# Best split of two carrier reactants for a trace metal halide

## Result

One mole of a gaseous metal halide A reacts with $h$ moles of H₂ and $m$ moles of a second gas C. The products are one mole of a solid film and $b$ moles of a hydrogen halide HX:

$$\mathrm{A(g)}+h\,\mathrm{H_2(g)}+m\,\mathrm{C(g)}\rightleftharpoons \text{film(s)}+b\,\mathrm{HX(g)},\qquad h,m,b>0 .$$

At fixed temperature, fixed feed pressure of A and fixed combined feed pressure $P$ of the two carriers, the equilibrium conversion of A is greatest at

$$\boxed{\;p_{\mathrm{H_2}}:p_{\mathrm C}=h:m\;}\qquad\text{or}\qquad x^*=\frac{h}{h+m},$$

where $x$ is the fraction of H₂ in the carrier mixture. The best split depends on neither the equilibrium constant nor $P$.

For titanium nitride the reaction is

$$\mathrm{TiCl_4+2\,H_2+\tfrac12\,N_2\rightleftharpoons TiN+4\,HCl},$$

so $h=2$, $m=\tfrac12$, and the best feed has H₂ : N₂ = 4 : 1, or $x^*=\tfrac45$.

## Conventions

The gases are ideal, and the film is a pure solid of unit activity. The feed contains no HX, and the reaction above is the one reaction considered. Conversion means the fraction of the fed halide that has reacted at equilibrium. Pressures in the equilibrium constant $K$ are divided by the standard pressure $p^\circ$. The split $x$ lies strictly between 0 and 1.

## First derivation: mass action and an inequality

Let $p_0$ be the feed pressure of A and $y$ its conversion. The trace premise is that the reaction leaves the carrier pressures and the total amount of gas at their feed values. Then

$$p_{\mathrm A}=p_0(1-y),\qquad p_{\mathrm{HX}}=b\,p_0\,y,\qquad p_{\mathrm{H_2}}=xP,\qquad p_{\mathrm C}=(1-x)P .$$

The law of mass action becomes

$$\frac{(b\,p_0\,y/p^\circ)^b}{(p_0/p^\circ)(1-y)}
=K\left(\frac{p_{\mathrm{H_2}}}{p^\circ}\right)^{h}\left(\frac{p_{\mathrm C}}{p^\circ}\right)^{m}. \tag{1}$$

**Step 1: conversion follows the carrier product.** The logarithm of the left side of (1) has the derivative

$$\frac{b}{y}+\frac{1}{1-y}>0 ,\qquad 0<y<1 .$$

The left side therefore rises strictly, from zero at $y\to0$ to infinity at $y\to1$. Equation (1) has one solution $y$, and this solution increases strictly with

$$\Pi=p_{\mathrm{H_2}}^{\,h}\,p_{\mathrm C}^{\,m}.$$

Greatest conversion thus means greatest $\Pi$ at $p_{\mathrm{H_2}}+p_{\mathrm C}=P$.

**Step 2: the greatest product.** Define the candidate pressures

$$p_{\mathrm{H_2}}^*=\frac{h}{h+m}P,\qquad p_{\mathrm C}^*=\frac{m}{h+m}P,$$

and let $\Pi^*$ be their product with the same exponents. For $u>0$ the inequality $\ln u\le u-1$ holds, with equality at $u=1$ alone. Applied to both pressure ratios, it gives

$$\begin{aligned}
\ln\frac{\Pi}{\Pi^*}
&=h\ln\frac{p_{\mathrm{H_2}}}{p_{\mathrm{H_2}}^*}+m\ln\frac{p_{\mathrm C}}{p_{\mathrm C}^*}\\
&\le h\frac{p_{\mathrm{H_2}}}{p_{\mathrm{H_2}}^*}+m\frac{p_{\mathrm C}}{p_{\mathrm C}^*}-(h+m)\\
&=(h+m)\frac{p_{\mathrm{H_2}}+p_{\mathrm C}}{P}-(h+m)=0 .
\end{aligned}$$

Hence $\Pi\le\Pi^*$. Equality requires both pressures to have their candidate values, so the maximum is unique and lies at $p_{\mathrm{H_2}}:p_{\mathrm C}=h:m$. ∎

## Second derivation: response of the Gibbs energy minimum

This route keeps the consumption of the carriers and the change in the amount of gas. A closed portion of feed, held at temperature $T$ and total pressure $p_t$, contains $n_0$ moles of A and $N$ moles of carriers. With $N$, $n_0$ and $p_t$ fixed, the feed pressures $P$ and $p_0$ are fixed too. At extent $\xi$, in moles of film,

$$n_{\mathrm{H_2}}=Nx-h\xi,\quad n_{\mathrm C}=N(1-x)-m\xi,\quad n_{\mathrm A}=n_0-\xi,\quad n_{\mathrm{HX}}=b\xi .$$

Let $n_t$ be the sum of these four amounts, and let $\nu_i=\partial n_i/\partial\xi$. The chemical potential of each gas is

$$\mu_i=\mu_i^\circ+RT\ln\frac{n_i\,p_t}{n_t\,p^\circ}.$$

**Step 1: one stable equilibrium.** Subscripts $\xi$ and $x$ on the Gibbs energy $G(\xi,x)$ denote partial derivatives at fixed $T$ and $p_t$. The second derivative along the reaction is

$$G_{\xi\xi}=RT\left[\sum_i\frac{\nu_i^2}{n_i}-\frac{\left(\sum_i\nu_i\right)^2}{n_t}\right].$$

By the Cauchy–Schwarz inequality,

$$\Big(\sum_i\nu_i\Big)^2=\Big(\sum_i\frac{\nu_i}{\sqrt{n_i}}\sqrt{n_i}\Big)^2\le n_t\sum_i\frac{\nu_i^2}{n_i}.$$

Equality would require the same value of $\nu_i/n_i$ for every gas. Reactants have negative $\nu_i$ and HX has a positive one, so equality is excluded and $G_{\xi\xi}>0$.

The slope $G_\xi$ tends to $-\infty$ at $\xi\to0$, where HX vanishes, and to $+\infty$ where the first reactant is exhausted. It therefore has one zero $\xi^*(x)$, and this zero is the minimum of $G$.

**Step 2: response to the split.** Differentiating $G_\xi(\xi^*(x),x)=0$ with respect to $x$ gives

$$\frac{d\xi^*}{dx}=-\frac{G_{\xi x}}{G_{\xi\xi}} .$$

Raising $x$ replaces C by H₂ in the feed, so $G_x=N(\mu_{\mathrm{H_2}}-\mu_{\mathrm C})$. The factors $p_t$ and $n_t$ cancel in this difference. Since mixed derivatives may be taken in either order,

$$G_{\xi x}=NRT\,\frac{\partial}{\partial\xi}\ln\frac{n_{\mathrm{H_2}}}{n_{\mathrm C}}
=NRT\left(\frac{m}{n_{\mathrm C}}-\frac{h}{n_{\mathrm{H_2}}}\right).$$

On a common denominator the numerator is $m\,n_{\mathrm{H_2}}-h\,n_{\mathrm C}$. The terms in $\xi$ cancel there, which leaves $N[(h+m)x-h]$. Therefore

$$\frac{d\xi^*}{dx}=\frac{N^2RT\,[\,h-(h+m)x\,]}{n_{\mathrm{H_2}}\,n_{\mathrm C}\,G_{\xi\xi}} . \tag{2}$$

All factors outside the bracket are positive. The extent rises with $x$ below $h/(h+m)$ and falls above it. Because $n_0$ is fixed, the conversion $\xi^*/n_0$ has its unique maximum at $x^*=h/(h+m)$. ∎

At this split the reaction withdraws the carriers in the ratio in which they are present. Their ratio thus stays $h:m$ at every extent.

## What each route assumes

Both routes use the stated conventions: ideal gases, a film of unit activity, a single reaction, no HX in the feed, and equilibrium at fixed temperature.

| Premise | First derivation | Second derivation |
|---|---|---|
| Carrier consumption | neglected | included |
| Change in the amount of gas | neglected | included |
| Total pressure at equilibrium | follows from the trace premise | held at its feed value |
| Main argument | inequality for the carrier product | sign of the response of the Gibbs energy minimum |

The trace premise simplifies the first derivation. The second shows that, at fixed total pressure, the position of the maximum does not require it.

## Model calculation for titanium nitride

Take $P=$ 100 kPa, $p_0=$ 1 kPa and $p^\circ=$ 100 kPa, with an assumed equilibrium constant $K=$ 0.01. The conversions below belong to this model; the ratio 4 : 1 follows from the stoichiometry.

With the trace premise, equation (1) reads

$$4^4\left(\frac{p_0}{p^\circ}\right)^3\frac{y^4}{1-y}=K\left(\frac{P}{p^\circ}\right)^{5/2}x^2(1-x)^{1/2}.$$

For the full balance, let $r=p_0/P$ and let $z$ be the conversion at the fixed total pressure $P+p_0$. Inserting the amounts of the second derivation into the law of mass action gives

$$\frac{(4rz)^4}{r(1-z)(x-2rz)^2(1-x-rz/2)^{1/2}}
\left[\frac{P+p_0}{p^\circ(1+r+rz/2)}\right]^{1/2}=K .$$

| H₂ : N₂ in the feed | $y$, trace premise (%) | $z$, full balance (%) |
|---|---|---|
| 1 : 1 | 90.35 | 89.83 |
| 4 : 1 | 93.24 | 92.94 |
| 9 : 1 | 92.64 | 92.28 |

In both columns the 4 : 1 feed gives the greatest conversion of the three. Under the trace premise, the carrier product of the 1 : 1 feed is

$$\frac{\Pi}{\Pi^*}=\left(\frac{1/2}{4/5}\right)^2\left(\frac{1/2}{1/5}\right)^{1/2}$$

which equals 0.618. The conversion falls by the factor 0.969, because equation (1) relates it nonlinearly to the carrier product.

The plot below shows the full-balance conversion $z$ against the split $x$ for the assumed $K$ and for values ten and a hundred times smaller, with $P=$ 100 kPa and $p_0=$ 1 kPa held fixed. A smaller $K$ lowers the whole curve, but the maximum stays at $x^*=\tfrac45$.

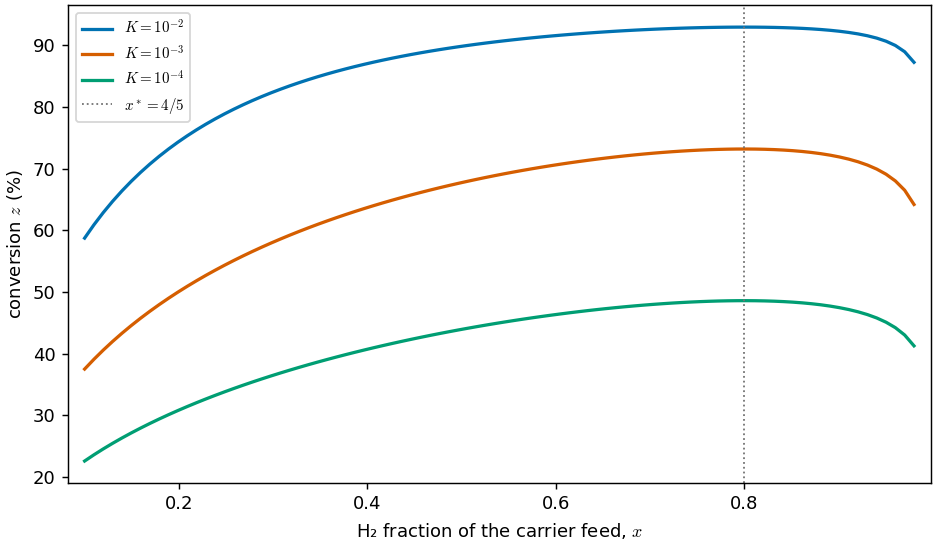

